\section*{Appendix: Minimum reaction order on a single BET site}

\subsection*{Premises}

Consider a model of hydroxylated thermal oxide etched by HF vapour, with adsorbed water as the limiting reactant. Temperature and HF pressure are fixed. The water vapour is ideal, with relative pressure $x=p/p_{\mathrm{sat}}$ in the range $0<x<1$, and the adsorbed water is taken to remain in equilibrium with it during etching. The etch rate is taken as $R=\kappa\theta$, where $\theta$ is the mean number of water molecules per site and $\kappa$ is independent of $x$. The apparent order in water is
\begin{equation}
n=\frac{d\ln R}{d\ln x}=\frac{x}{\theta}\frac{d\theta}{dx}.
\label{eq:def}
\end{equation}

The model has one site, a hydroxyl group carrying a stack of $k=0,1,2,\dots$ molecules. The bare site has statistical weight 1, the first molecule contributes a factor $cx$, and each further molecule a factor $x$. The constant $c>1$ expresses the stronger binding of the first molecule; we write $s=\sqrt{c-1}$.

\subsection*{One site as two modes}

The grand partition function is a geometric series, and it factorises:
\begin{equation}
Z=1+c\sum_{k=1}^{\infty}x^k=(1+s^2x)\,\frac{1}{1-x}.
\end{equation}
Thus $k$ is distributed as the sum of two independent occupations. One belongs to a two-state mode with weights $1$ and $s^2x$, the other to an unbounded mode with weights $1,x,x^2,\dots$ Applying $x\,d/dx$ to the logarithm of each factor gives the mean occupations,
\begin{equation}
f=\frac{s^2x}{1+s^2x},\qquad b=\frac{x}{1-x},
\end{equation}
and a second application gives their variances,
\begin{equation}
x\frac{df}{dx}=f(1-f),\qquad x\frac{db}{dx}=b(1+b).
\label{eq:var}
\end{equation}
The means add up to the Brunauer--Emmett--Teller (BET) isotherm,
\begin{equation}
\theta=f+b=\frac{cx}{(1-x)\,[1+(c-1)x]}.
\label{eq:bet}
\end{equation}
Since $f(1-f)+b(1+b)=(f+b)(b+1-f)$, Eq.~\eqref{eq:def} becomes
\begin{equation}
n=b+(1-f)=\frac{x}{1-x}+\frac{1}{1+(c-1)x}.
\label{eq:order}
\end{equation}
The order is the occupation of the unbounded mode, which rises with pressure, plus the vacancy of the two-state mode, which falls. It tends to 1 as $x\to0$ and diverges as $x\to1$.

\subsection*{The minimum}

By Eq.~\eqref{eq:var},
\begin{equation}
x\frac{dn}{dx}=b(1+b)-f(1-f)
=x\left[\frac{1}{(1-x)^2}-\frac{s^2}{(1+s^2x)^2}\right].
\end{equation}
For $1<c\le2$ the bracket is positive, so the order rises from 1 and has no minimum in $0<x<1$. For $c>2$ the two variances become equal where $1+s^2x=s(1-x)$. There $b=(s-1)/c$ and $1-f=(s+1)/c$, so that
\begin{equation}
x_*=\frac{s-1}{s(s+1)},\qquad
n_{\min}=\frac{2\sqrt{c-1}}{c},\qquad
\theta_*=1-\frac{2}{c}.
\label{eq:min}
\end{equation}
This is the global minimum, because
\begin{equation}
n-\frac{2s}{c}=\frac{[s(s+1)x-(s-1)]^2}{c\,(1-x)(1+s^2x)}\ge0.
\label{eq:square}
\end{equation}
It is reached at a mean uptake below one molecule per site. The order returns to 1 where $f=b$, at $x_1=(c-2)/[2(c-1)]$.

\subsection*{Numbers}

For the model oxide we assume $c=50$, so that $s=7$. Equation~\eqref{eq:min} gives $n_{\min}=0.28$ at $x_*=0.107$, with an uptake $\theta_*=0.96$. The etch is sublinear in water pressure for $x<x_1=0.490$. The table shows the two contributions to the order.

\begin{center}
\begin{tabular}{lcccc}
\hline
$x$ & $\theta$ & $b$ & $1-f$ & $n$\\
\hline
0.01 & 0.339 & 0.010 & 0.671 & 0.681\\
0.05 & 0.763 & 0.053 & 0.290 & 0.342\\
0.107 ($x_*$) & 0.960 & 0.120 & 0.160 & 0.280\\
0.3 & 1.365 & 0.429 & 0.064 & 0.492\\
0.490 ($x_1$) & 1.920 & 0.960 & 0.040 & 1.000\\
0.8 & 4.975 & 4.000 & 0.025 & 4.025\\
\hline
\end{tabular}
\end{center}

Integrating $n\ge n_{\min}$ over $\ln x$ shows that doubling the water pressure within $0<x<1$ multiplies the model's rate by at least $2^{n_{\min}}=1.21$.

Which mode sets the order on each side of the minimum? The plot shows $n$ and its two contributions against $x$ on a logarithmic axis for $c=50$: at low pressure the order follows the falling vacancy $1-f$ of the two-state mode, and at high pressure the rising occupation $b$ of the unbounded mode. Their slopes cancel at $x_*=0.107$, where the order reaches $n_{\min}=0.28$ before climbing back through 1 at $x_1=0.490$.

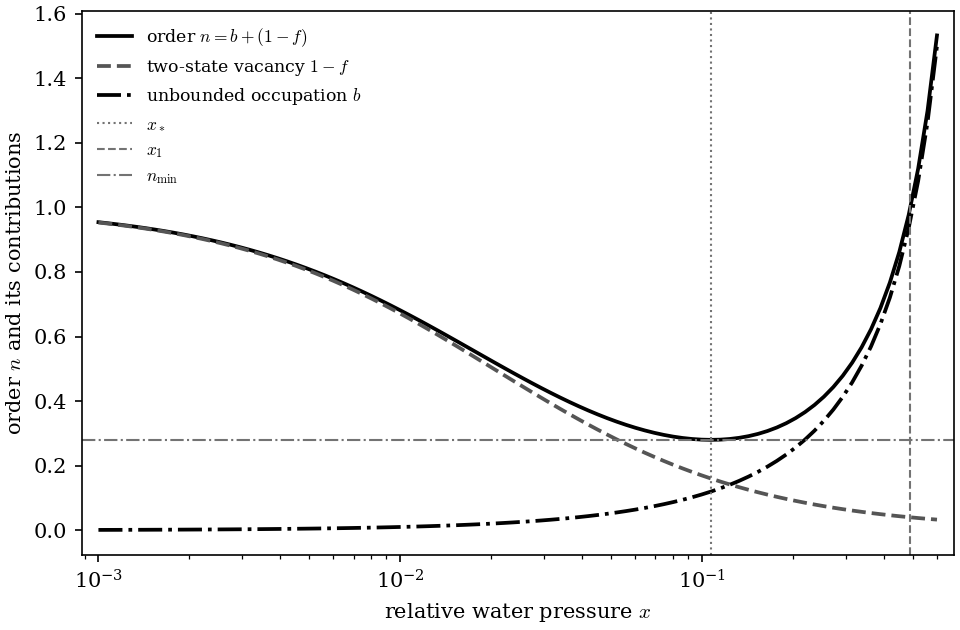

\subsection*{Comparison with the general statement}

Let an equilibrium adsorbate of $N$ molecules have the grand partition function $\Xi=\sum_N Q_Nx^N$, with coefficients $Q_N$ independent of $x$. Then $\langle N\rangle=x\,d\ln\Xi/dx$ and $x\,d\langle N\rangle/dx=\langle N^2\rangle-\langle N\rangle^2$. A rate proportional to $\langle N\rangle$ therefore has the order
\begin{equation}
n=\frac{\langle N^2\rangle-\langle N\rangle^2}{\langle N\rangle}.
\label{eq:general}
\end{equation}
For the single site at $x_*$, direct summation over stack heights gives a variance of 0.2688 and a mean of 0.96, whose ratio 0.28 agrees with Eq.~\eqref{eq:min}. A BET surface of $M$ identical, independent sites has $\Xi=Z^M$. Variance and mean are both multiplied by $M$, so Eqs.~\eqref{eq:order} and \eqref{eq:min} hold unchanged for any number of sites.

The site cannot be reduced to finitely many levels. An uptake with the order \eqref{eq:order} throughout $0<x<1$ is a constant multiple of Eq.~\eqref{eq:bet} and diverges as $x\to1$, whereas a stack capped at $K$ molecules holds at most $K$. With $Z_K=1+c\sum_{k=1}^{K}x^k$ and the assumed $c$, Eq.~\eqref{eq:general} gives orders of 0.157, 0.238, 0.270 and 0.278 at $x_*$ for $K=1$, 2, 3 and 4. The case $K=1$ is the Langmuir site, whose order $1/(1+cx)$ falls monotonically and has no interior minimum.

Finally, let independent sites with unbounded stacks have different constants $c_i>2$, the largest being $c_{\max}$, and a common $\kappa$. Their uptakes $\theta_i$ add, so the order is the uptake-weighted mean of the site orders $n_i$. Each $n_i$ obeys Eq.~\eqref{eq:square}, and $2\sqrt{c-1}/c$ decreases for $c>2$, its derivative being $(2-c)/(c^2\sqrt{c-1})$. Hence
\begin{equation}
n=\frac{\sum_i\theta_i n_i}{\sum_i\theta_i}\ge\frac{2\sqrt{c_{\max}-1}}{c_{\max}}.
\end{equation}
The single-site minimum for the most strongly binding site is thus a lower bound on the order of the whole surface.